## Finite pad thickness and the elastic sag limit of dishing

### Statement

A polishing pad presses on a periodic array of flat nitride lands separated by oxide trenches of width $w$ and pitch $L$. The nitride does not erode, so the lands stay flat and coplanar. The oxide is removed at a local rate proportional to the local pressure. An oxide surface that starts flush with the nitride can therefore come to rest only where the pad no longer loads it. In the resting state treated here, the oxide follows the free surface of the pad across the whole trench, and its depth at the trench centre is the sag $d$ of the pad.

For a pad treated as an elastic half-space, with mean pressure $P$, Young's modulus $E$ and Poisson's ratio $\nu$,

$$d_\infty=\frac{2(1-\nu^2)PL}{\pi E}\,\operatorname{arccosh}\frac{1}{\cos\theta},\qquad \theta=\frac{w}{L}\,\frac{\pi}{2}.$$

For $w\ll L$ this tends to $(1-\nu^2)Pw/E$.

The assumption examined here is the half-space. Let the pad instead have thickness $h$ and be bonded to a rigid platen. To first order in the loss of compliance of the fundamental harmonic, the sag is

$$d=d_\infty-\frac{4(1-\nu^2)PL}{\pi E}\,\varepsilon_1\sin^3\theta ,$$

where, with $q=2\pi h/L$ and $\kappa=3-4\nu$,

$$\varepsilon_1=\varepsilon(q)=\frac{(1+2q)^2+\kappa^2+2\kappa e^{-2q}}{2\kappa\cosh 2q+4q^2+1+\kappa^2}.$$

The finite pad is stiffer, and the dishing limit is smaller than the half-space value. The relative reduction is

$$\frac{d_\infty-d}{d_\infty}=\frac{2\varepsilon_1\sin^3\theta}{\operatorname{arccosh}(1/\cos\theta)} .$$

**Size for a millimetre-wide trench.** Take $w=$ 1 mm, $L=$ 2 mm and $P=$ 20 kPa. The model pad has an assumed thickness of 1 mm, an assumed modulus of 100 MPa and an assumed Poisson's ratio of 0.3. The half-space sag is 204 nm. The first correction is $-$9.15 nm, a reduction of 4.48 percent. These values belong to the model pad.

### Premises and conventions

- The wafer is rigid. The pad is linear elastic, isotropic and smooth, and its strains are small.
- The trenches are long, so the deformation is plane strain.
- The pressed face of the pad carries no shear traction.
- The coordinate $x$ runs across the trenches, with $x=0$ at a trench centre. The coordinate $z$ runs from the pressed face into the pad.
- The surface displacement $U(x)$ is positive into the pad. The sag at the centre is $d=U_{\rm land}-U(0)$.

The pressure is even and periodic:

$$p(x)=P+\sum_{n\ge1}p_n\cos k_nx,\qquad k_n=\frac{2\pi n}{L}.$$

The mean pressure compresses a uniform layer uniformly. It shifts $U_{\rm land}$ and $U(0)$ equally and drops out of $d$.

### Where the half-space enters

The thickness enters through the surface compliance of each harmonic. Write

$$U_n=\frac{A}{k_n}K(k_nh)\,p_n,\qquad A=\frac{2(1-\nu^2)}{E}.$$

The half-space result sets $K=1$ for every $n$. The finite pad has $K=1-\varepsilon$, and the next section finds $\varepsilon$.

**Proof of the layer compliance.** For a pressure $p\cos kx$, take the Airy stress function $\phi=(p/k^2)\,g(\zeta)\cos kx$ with $\zeta=kz$. The stresses are $\sigma_{zz}=\partial_x^2\phi$, $\sigma_{xx}=\partial_z^2\phi$ and $\sigma_{xz}=-\partial_x\partial_z\phi$. Compatibility requires $g''''-2g''+g=0$. The load $\sigma_{zz}=-p\cos kx$ and the absence of shear at $z=0$ require $g(0)=1$ and $g'(0)=0$. The solutions with these two properties are

$$g=\cosh\zeta+K(\zeta\cosh\zeta-\sinh\zeta)-b\,\zeta\sinh\zeta ,$$

with constants $K$ and $b$. Hooke's law in plane strain, with shear modulus $G=E/[2(1+\nu)]$, gives

$$2GU_x=\frac pk\left[(1-\nu)g''+\nu g\right]\sin kx,$$

$$2GU_z=\frac pk\left[(1-\nu)g'''-(2-\nu)g'\right]\cos kx .$$

Since $K=g'''(0)/2$, the surface displacement has amplitude $(1-\nu)Kp/(Gk)=AKp/k$. The constant $K$ is therefore the compliance factor defined above.

At the platen, $\zeta=kh\equiv q$, and both displacements vanish:

$$\cosh q+K[q\cosh q+(1-2\nu)\sinh q]=b[q\sinh q+2(1-\nu)\cosh q],$$

$$-\sinh q+K[2(1-\nu)\cosh q-q\sinh q]=b[(1-2\nu)\sinh q-q\cosh q].$$

Elimination of $b$ gives

$$K(q)=\frac{2\kappa\sinh2q-4q}{2\kappa\cosh2q+4q^2+1+\kappa^2}.$$

Subtracting this from 1 gives the stated $\varepsilon(q)$. For $0\le\nu\le1/2$ one has $\kappa\ge1$, so $0<\varepsilon<1$ at every positive $q$. For large $q$,

$$\varepsilon(q)\to\frac{(1+2q)^2+\kappa^2}{\kappa}\,e^{-2q}.$$

Thus $K\to1$ as $h\to\infty$. The argument for the fundamental is $2\pi h/L$: in a periodic array the pad thickness is compared with the pitch. The trench width enters later, through the load distribution. In the example $\varepsilon_1=$ 0.0559, while the second harmonic has $\varepsilon_2=$ 3.63 × 10⁻⁴. The first correction consequently keeps $\varepsilon_1$ and sets $\varepsilon_n=0$ for $n\ge2$.

### The half-space solution

Let $\xi=\pi x/L$, $s=\cos\xi$ and $c=\cos\theta$. One land occupies $\theta<\xi<\pi-\theta$, that is, $|s|<c$. With $K=1$, the sum $\sum_{n\ge1}\cos(n\psi)/n=-\ln|2\sin(\psi/2)|$ turns the harmonic compliances into

$$U(x)=-\frac A\pi\int_{\rm land}p(x')\ln|\sin(\xi-\xi')|\,dx'+\text{const}.$$

The pressure is symmetric under $\xi'\to\pi-\xi'$. Also, $|\sin(\xi-\xi')\sin(\xi+\xi')|=|s^2-s'^2|$. The logarithm can therefore be replaced by $\ln|s-s'|$ under the integral.

On the land set $s=c\cos\varphi$, and write the load on an element as

$$p\,dx=\frac{PL}{\pi}B(\varphi)\,d\varphi .$$

Over the part of the trench with $s>c$, set $s=c\cosh\eta$. The logarithm has the expansions

$$\ln|\cos\varphi-\cos\varphi'|=-\ln2-2\sum_{m\ge1}\frac{\cos m\varphi\cos m\varphi'}{m},$$

$$\ln(\cosh\eta-\cos\varphi')=\eta-\ln2-2\sum_{m\ge1}\frac{e^{-m\eta}\cos m\varphi'}{m}.$$

The choice $B=1$ gives mean pressure $P$ and a constant displacement on the land. It is the half-space contact solution, with pressure

$$p(x)=\frac{P\sin\xi}{\sqrt{\cos^2\theta-\cos^2\xi}}\quad\text{on the land.}$$

In the trench the displacement lies below the land value by $(APL/\pi)\eta$. At the centre $s=1$, so $\cosh\eta_0=1/\cos\theta$. This proves the expression for $d_\infty$.

### The first correction

The finite pad subtracts from the half-space displacement the term

$$\frac{AL}{2\pi}\,\varepsilon_1p_1\cos2\xi .$$

On the land this term varies, since

$$\cos2\xi=2\cos^2\xi-1=c^2\cos2\varphi-\sin^2\theta .$$

The contact pressure must redistribute to keep the land flat. Take

$$B=1+\beta\cos2\varphi .$$

The added part carries no net load. By the logarithmic expansions, its half-space displacement is

$$\frac{APL}{2\pi}\beta\times
\begin{cases}\cos2\varphi&\text{on the land},\\ e^{-2\eta}&\text{in the trench}.\end{cases}$$

The variable terms on the land cancel if $\beta=\varepsilon_1\cos^2\theta\,(p_1/P)$.

The amplitude $p_1$ follows from its definition:

$$\frac{p_1}{P}=\frac2\pi\int_0^\pi B(\varphi)\left(c^2\cos2\varphi-\sin^2\theta\right)d\varphi
=-2\sin^2\theta+\beta\cos^2\theta .$$

Together the two relations give

$$\frac{p_1}{P}=-\frac{2\sin^2\theta}{1-\varepsilon_1\cos^4\theta}.$$

What remains is the displacement difference between land and trench centre. There $e^{-\eta_0}=(1-\sin\theta)/\cos\theta$ and $\cos2\xi=1$. The changes in displacement are

$$\delta U_{\rm land}=\frac{AL}{2\pi}\varepsilon_1p_1\sin^2\theta,$$

$$\delta U(0)=\frac{AL}{2\pi}\varepsilon_1p_1\left[(1-\sin\theta)^2-1\right].$$

Their difference is $(AL/2\pi)\,\varepsilon_1p_1\,(2\sin\theta)$. Hence, with the fundamental alone corrected,

$$d=d_\infty-\frac{2APL}{\pi}\,\frac{\varepsilon_1\sin^3\theta}{1-\varepsilon_1\cos^4\theta}.$$

Expansion to first order in $\varepsilon_1$ replaces the denominator by 1 and gives the stated correction.

The assumed contact requires a positive pressure on the land. The pressure is positive there if $|\beta|<1$. This condition reads $\varepsilon_1(1-\sin^4\theta)<1$, which holds because $\varepsilon_1<1$.

### Size of the correction

With the same trench width, pitch and Poisson's ratio, the following assumed pad thicknesses show the dependence on $h$. The last column retains the denominator $1-\varepsilon_1\cos^4\theta$.

| $h$ (mm) | $\varepsilon_1$ | First-order reduction (percent) | Reduction with denominator (percent) |
|---:|---:|---:|---:|
| 0.8 | 0.130 | 10.5 | 10.8 |
| 1 | 0.0559 | 4.48 | 4.55 |
| 1.5 | 0.00500 | 0.401 | 0.401 |
| 2 | 3.63 × 10⁻⁴ | 0.0291 | 0.0291 |

Neither $P$ nor $E$ affects these percentages, because both sags are proportional to $P/E$. A first-order reduction of 1 percent corresponds to a pad thickness of 1.32 mm at this pitch and trench width.

**Effect of trench width.** At fixed $L$, $h$ and $\nu$, put $S=\sin\theta$. Since $\operatorname{arccosh}(1/\cos\theta)=\operatorname{artanh}S$, the first-order relative reduction is $2\varepsilon_1S^3/\operatorname{artanh}S$. It tends to zero for $S\to0$ and for $S\to1$. Its stationary points satisfy

$$m(S)=\operatorname{artanh}S-\frac{S}{3(1-S^2)}=0,\qquad
m'(S)=\frac{4(1/2-S^2)}{3(1-S^2)^2}.$$

The function $m$ starts at zero, rises, then falls without bound, so it has one zero with $0<S<1$. That zero is the maximum. It lies at $w/L=$ 0.698, where the relative reduction is 0.992 $\varepsilon_1$. The first-order relative reduction is therefore smaller than $\varepsilon_1$ for every trench width.

### Check with higher harmonics

The omitted harmonics can be restored in the same contact problem. Keep $n=1,2,3$ and write

$$B=1+\sum_{j=1}^{3}\beta_j\cos2j\varphi,\qquad
M_{nj}=\frac2\pi\int_0^\pi\cos2n\xi\,\cos2j\varphi\,d\varphi ,$$

where $\cos\xi=c\cos\varphi$. Flatness of the land and the definition of the pressure amplitudes require

$$\frac{\beta_j}{j}=\sum_{n=1}^{3}\frac{\varepsilon_n}{n}\frac{p_n}{P}M_{nj},\qquad
\frac{p_n}{P}=\frac2\pi\int_0^\pi\cos2n\xi\,d\varphi+\sum_{j=1}^{3}\beta_jM_{nj}.$$

After these linear equations are solved, the sag follows from

$$d-d_\infty=\frac{APL}{2\pi}\sum_{n=1}^{3}\frac{\varepsilon_n}{n}\frac{p_n}{P}
\left[1-\frac1\pi\int_0^\pi\cos2n\xi\,d\varphi-\sum_{j=1}^{3}M_{nj}e^{-2j\eta_0}\right].$$

For the millimetre-wide trench and the 1 mm model pad, this changes the sag by $-$9.297 nm. The first-order formula gives $-$9.154 nm, and the formula with its denominator gives $-$9.284 nm. The corrected dishing limit from the three-harmonic calculation is 195 nm.

The check with higher harmonics is extended here to other pad thicknesses: the sag $d$ is plotted against $h$ from the first-order formula and from the three-harmonic calculation, with $w=$ 1 mm, $L=$ 2 mm, $P=$ 20 kPa, $E=$ 100 MPa and $\nu=$ 0.3 held fixed. Both curves approach the half-space value as the pad becomes thicker. For thin pads they separate, and the first-order formula then overestimates the sag.

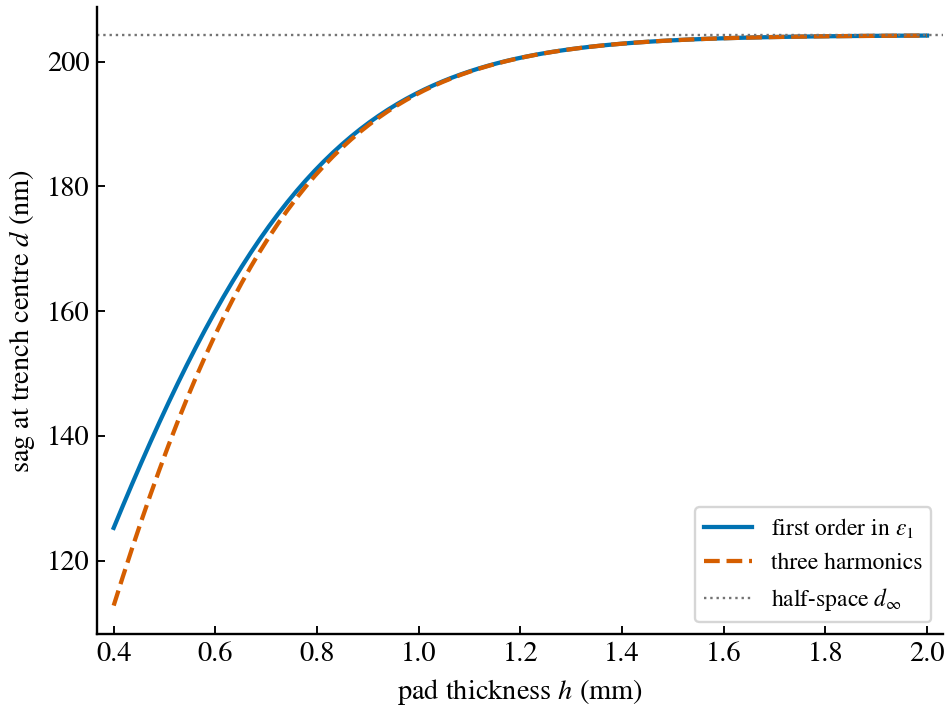

